## Appendix: a wrong double residue and its repair

Let $H_0$ have a discrete, nondegenerate spectrum with ground state $|0\rangle$ and excitation energies $\omega_p>0$. Set $\hbar=1$ and, for Hermitian operators, $A_{pq}=\langle p|A|q\rangle$ and $\bar A=A-A_{00}$. Under the adiabatically switched perturbation $\varepsilon_BBe^{-i\omega_Bt}+\varepsilon_CCe^{-i\omega_Ct}+\text{h.c.}$, second-order perturbation theory gives the coefficient of $\varepsilon_B\varepsilon_Ce^{-i(\omega_B+\omega_C)t}$ in $\langle A\rangle$ off resonance:

$$
\begin{aligned}
\langle\langle A;B,C\rangle\rangle_{\omega_B,\omega_C}=\mathcal P\sum_{p,q\ne0}\Big[&\frac{A_{0p}\bar B_{pq}C_{q0}}{(\omega_B+\omega_C-\omega_p)(\omega_C-\omega_q)}
+\frac{C_{0q}\bar B_{qp}A_{p0}}{(\omega_B+\omega_C+\omega_p)(\omega_C+\omega_q)}\\
&-\frac{B_{0p}\bar A_{pq}C_{q0}}{(\omega_B+\omega_p)(\omega_C-\omega_q)}\Big].
\end{aligned}\tag{1}
$$

Here $\mathcal P$ adds the terms with $(B,\omega_B)$ and $(C,\omega_C)$ interchanged. For the excited states $f,g$, assume that neither $\omega_f+\omega_g$ nor $|\omega_f-\omega_g|$ is an excitation energy.

Represent H₂ by the two-electron singlet space of a two-site Hubbard model with assumed hopping $\tau$ = 3 eV, repulsion $U$ = 8 eV and separation $d$ = 1 Å. Its singlets are the covalent $|c\rangle$ and the even and odd ionic $|\pm\rangle$. Choose $C$ as the ionic projector and $A=B=\mu$, the axial dipole:

$$
C=|+\rangle\langle+|+|-\rangle\langle-|,\quad H_0=UC-2\tau(|c\rangle\langle+|+\text{h.c.}),\quad \mu=ed\,(|+\rangle\langle-|+\text{h.c.}).
$$

With $\theta=\tfrac12\arctan(4\tau/U)$, the eigenstates are

$$
|0\rangle=\cos\theta|c\rangle+\sin\theta|+\rangle,\quad |f\rangle=|-\rangle,\quad |g\rangle=\cos\theta|+\rangle-\sin\theta|c\rangle .
$$

The odd $f$ stands for the B state and the even $g$ for E,F. The energies $\omega_g=\sqrt{U^2+16\tau^2}$ = 14.4 eV and $\omega_f=(U+\omega_g)/2$ = 11.2 eV satisfy the assumption within the singlet space, to which $\mu$ and $C$ confine the response, and $\mu_{0f}C_{g0}=ed\sin^2\theta\cos\theta\ne0$.

### The wrong attempt

*This argument is wrong.* Both states are reached by absorption, so take both frequencies at positive poles and pick the first term of (1), with $p=f$, $q=g$:

$$
\lim_{\substack{\omega_B\to\omega_f\\ \omega_C\to\omega_g}}(\omega_B-\omega_f)(\omega_C-\omega_g)\langle\langle A;B,C\rangle\rangle
=A_{0f}\bar B_{fg}C_{g0}.\quad\text{(wrong)}\tag{2}
$$

For the model the left side evaluates to zero. Division by $\mu_{0f}C_{g0}$ gives the wrong answer $\mu_{fg}=0$: a forbidden B to E,F transition.

### The symptom

The states have opposite parity, and their eigenvectors give $\mu_{fg}=ed\cos\theta\ne0$. Moreover, define estimates at detuning $\eta$,

$$
M_\pm(\eta)=\pm\frac{\eta^2\,\langle\langle\mu;\mu,C\rangle\rangle_{\pm\omega_f+\eta,\;\omega_g+\eta}}{\mu_{0f}C_{g0}} .
$$

A product of two poles would make $M_+$ level off at a nonzero value. Instead it falls linearly with $\eta$:

| $\eta$ (eV) | $M_+/ea_0$ | $M_-/ea_0$ |
|---|---|---|
| 0.1 | 0.00967 | 1.676 |
| 0.01 | 9.87 × 10⁻⁴ | 1.667 |
| 0.001 | 9.90 × 10⁻⁵ | 1.666 |

### The faulty line

Equation (2) treats the denominator $\omega_B+\omega_C-\omega_f$ as though it were $\omega_B-\omega_f$. At the chosen point it equals $\omega_g$, so it cannot cancel the vanishing prefactor.

### The mended derivation

Take the residue in $\omega_C$ at generic $\omega_B$. The first and third terms of (1) contribute, with $q=g$:

$$
\lim_{\omega_C\to\omega_g}(\omega_C-\omega_g)\langle\langle A;B,C\rangle\rangle
=\sum_{p\ne0}\left[\frac{A_{0p}\bar B_{pg}}{\omega_B+\omega_g-\omega_p}-\frac{B_{0p}\bar A_{pg}}{\omega_B+\omega_p}\right]C_{g0}.
$$

The remaining poles lie at $\omega_B=\omega_p-\omega_g$ and $\omega_B=-\omega_p$. By assumption none lies at $+\omega_f$, which explains the zero; the right side of (2) belongs to $\omega_B=\omega_f-\omega_g$. At $\omega_B=-\omega_f$ the first fraction is regular and the second selects $p=f$:

$$
\boxed{\lim_{\substack{\omega_B\to-\omega_f\\ \omega_C\to\omega_g}}(\omega_B+\omega_f)(\omega_C-\omega_g)\langle\langle A;B,C\rangle\rangle
=-B_{0f}\,(A_{fg}-\delta_{fg}A_{00})\,C_{g0}.}
$$

Provided $B_{0f}C_{g0}\ne0$, ground-state response thus yields the transition moment $A_{fg}$ for $f\ne g$, and the change of expectation value $A_{ff}-A_{00}$ for $f=g$.

### Size of the error

The mended limit is $M_-(\eta\to0)=ed\cos\theta$ = 1.666 $ea_0$. The wrong attempt returns zero, missing the whole of the model's B to E,F moment and its dipole strength $|\mu_{fg}|^2$ = 2.78 $e^2a_0^2$.

The mended estimate $M_-$ settles on the eigenvector value $ed\cos\theta$ as the detuning shrinks, while the wrong estimate $M_+$ falls in proportion to $\eta$, the mark of a single pole where (2) assumed a product of two. Both are plotted against $\eta$ on logarithmic axes, for $\tau$ = 3 eV, $U$ = 8 eV and $d$ = 1 Å.

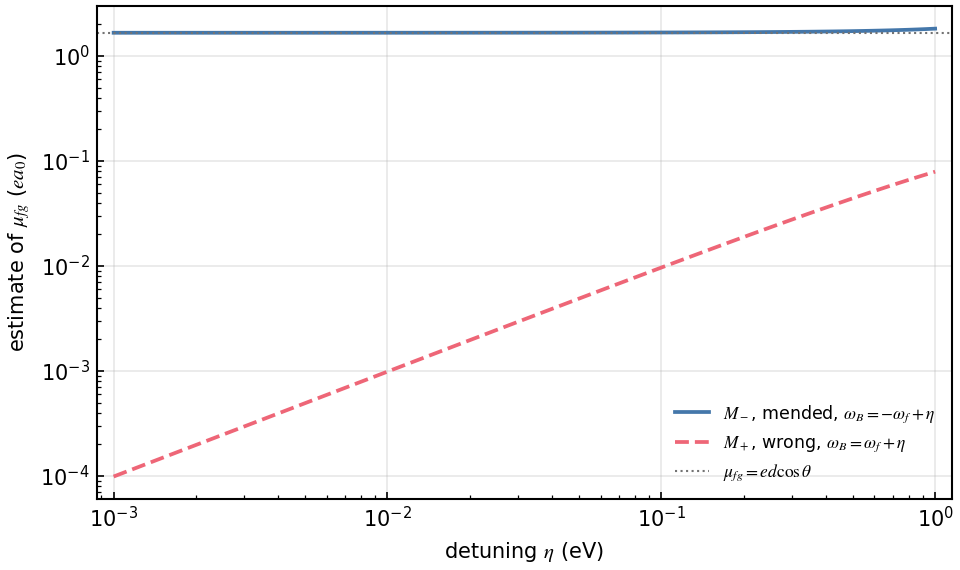

